# Dirac–Hara energy-dependent exchange potential

## Statement

Hartree atomic units are used: lengths in $a_0$, energies in hartree. Let $n(r)$ be the local density of a spin-unpolarized electron gas, $k_F=(3\pi^2n)^{1/3}$, and $\varepsilon=E-E_F>0$ the energy of an excited electron above the Fermi level. The local momentum is defined by $p^2=k_F^2+2\varepsilon$. The exchange potential is

$$V_x=-\frac{2k_F}{\pi}F\!\left(\frac{p}{k_F}\right),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right| .$$

It equals the Kohn–Sham value $-k_F/\pi$ at $E_F$ and tends to $-2k_F^3/(3\pi p^2)$ for $p\gg k_F$. Its rise above the Kohn–Sham value is

$$\Delta V=V_x+\frac{k_F}{\pi}=\frac{\sqrt{2\varepsilon}}{\pi}\,\frac{t}{\cosh t},\qquad \sinh t=\frac{k_F}{\sqrt{2\varepsilon}} .$$

In a uniform region, a spectral feature fixed by its interior wave number lies at $\varepsilon$ instead of the Kohn–Sham position $\varepsilon_0=\varepsilon-\Delta V$. For $\Delta V<\varepsilon$, its distance from $E_F$ is stretched by

$$s=\frac{\varepsilon}{\varepsilon-\Delta V}>1 .$$

## Question

A model metal atom in an interconnect line has a high-density region near its core, treated as uniform with an assumed density of 100 Å⁻³. The excited electron has $\varepsilon$ = 50 eV. How do $\Delta V$ and $s$ respond if one quantity is changed?

- **A:** $\varepsilon$ is raised to 100 eV.
- **B:** The density is raised to an assumed 200 Å⁻³.
- **C:** The density is lowered to an assumed 10 Å⁻³.
- **D:** The density is lowered to an assumed 0.1 Å⁻³.

## Prediction by reasoning

**A.** At fixed density, $\Delta V$ rises with energy, but $\Delta V/\varepsilon$ falls. Doubling $\varepsilon$ therefore multiplies $\Delta V$ by a factor between 1 and 2, while the stretch $s$ decreases.

**B and C.** At fixed energy, $\Delta V$ has a single maximum as a function of density. It lies at $t\tanh t=1$, or $t$ = 1.200, which here means a density of 5.52 Å⁻³. The initial density and those of B and C all lie above it. More density therefore lowers $\Delta V$, and less density raises it. The potential $V_x$ itself still deepens with density: $k_F$ grows, $p/k_F$ falls, and $F$ grows.

**D.** This density lies below the maximum, so the direction of the change needs another argument. Since $V_x<0$, $\Delta V$ is less than $k_F/\pi$, which is now 6.58 eV. This bound is below the initial $\Delta V$ of 8.47 eV, so $\Delta V$ falls.

At fixed $\varepsilon$, $s$ moves in the same direction as $\Delta V$.

## Calculation

| Case | $k_F$ ($a_0^{-1}$) | $V_x$ (eV) | $\Delta V$ (eV) | $s$ |
|---|---:|---:|---:|---:|
| Initial | 7.60 | −57.3 | 8.47 | 1.204 |
| A | 7.60 | −52.0 | 13.8 | 1.161 |
| B | 9.57 | −75.4 | 7.53 | 1.177 |
| C | 3.53 | −19.7 | 10.9 | 1.277 |
| D | 0.760 | −0.613 | 5.97 | 1.136 |

The changes in $\Delta V$ are 5.37 eV for A, −0.937 eV for B, 2.39 eV for C and −2.50 eV for D. Thus C and D both dilute the gas, yet their effects have opposite signs.

Compared at fixed energies of 50 eV and 100 eV, $\Delta V$ as a function of density is larger at the higher energy, and its maximum lies at a higher density. On the curve for 50 eV, C and D lie on opposite sides of the maximum, C above the initial value and D below it.

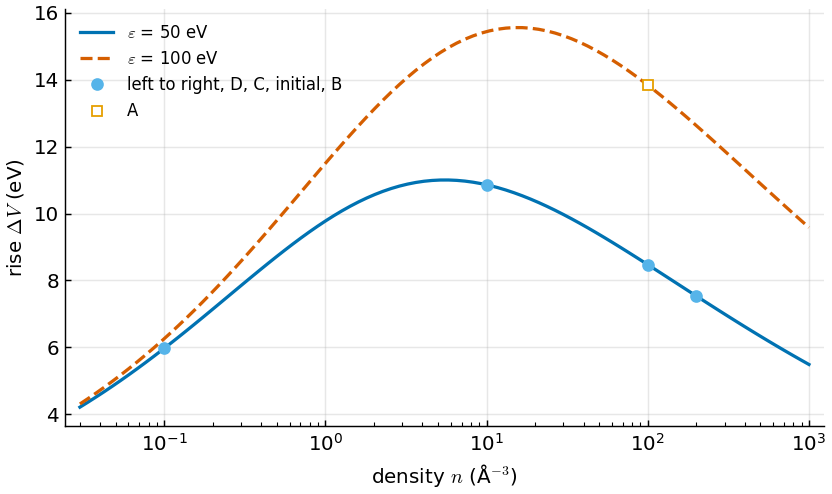

## Proof

**Exchange integral.** A plane wave of momentum $p$ exchanges with the occupied states of its own spin:

$$V_x=-\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\frac{4\pi}{|\mathbf p-\mathbf k|^2}
=-\frac{1}{\pi p}\int_0^{k_F}k\ln\left|\frac{p+k}{p-k}\right|dk .$$

An antiderivative of the last integrand is

$$pk+\frac{k^2-p^2}{2}\ln\left|\frac{p+k}{p-k}\right| .$$

It vanishes at $k=0$; its value at $k_F$ gives the stated $F$.

**Limits.** As $x\to1$, the logarithmic term vanishes and $F\to1/2$. This gives $-k_F/\pi$, which is also the derivative with respect to $n$ of the Dirac exchange energy density $-\frac34(3/\pi)^{1/3}n^{4/3}$. For large $x$, $F\to1/(3x^2)$, which gives the stated tail.

**Closed form.** Put $p/k_F=\coth t$. Then $p^2-k_F^2=2\varepsilon$ gives $k_F=\sqrt{2\varepsilon}\sinh t$, and the logarithm equals $2t$. Hence

$$F=\frac12-\frac{t}{\sinh2t},\qquad
\Delta V=\frac{2k_F}{\pi}\frac{t}{\sinh2t}=\frac{\sqrt{2\varepsilon}}{\pi}\frac{t}{\cosh t}.$$

**Response to energy.** At fixed $k_F$, raising $\varepsilon$ lowers $t$. The power series of $\sinh2t$ shows that $t/\sinh2t$ decreases with $t$, so $\Delta V$ rises. The ratio

$$\frac{\Delta V}{\varepsilon}=\frac{2}{\pi k_F}\,t\tanh t$$

increases with $t$, so it falls as $\varepsilon$ rises.

**Response to density.** At fixed $\varepsilon$, raising $n$ raises $t$, and

$$\frac{d}{dt}\frac{t}{\cosh t}=\frac{1-t\tanh t}{\cosh t}.$$

Because $t\tanh t$ increases from zero without bound, the derivative changes sign once, from positive to negative. This is the maximum used above.

**Stretch.** Let $U$ be the uniform potential without exchange and $q$ the interior wave number of the feature. With energy-dependent exchange, $q^2/2=E-U-V_x(E)$. With Kohn–Sham exchange, $q^2/2=E_0-U+k_F/\pi$. Equating the two gives $E_0=E-\Delta V$, and subtracting $E_F$ gives $\varepsilon_0=\varepsilon-\Delta V$.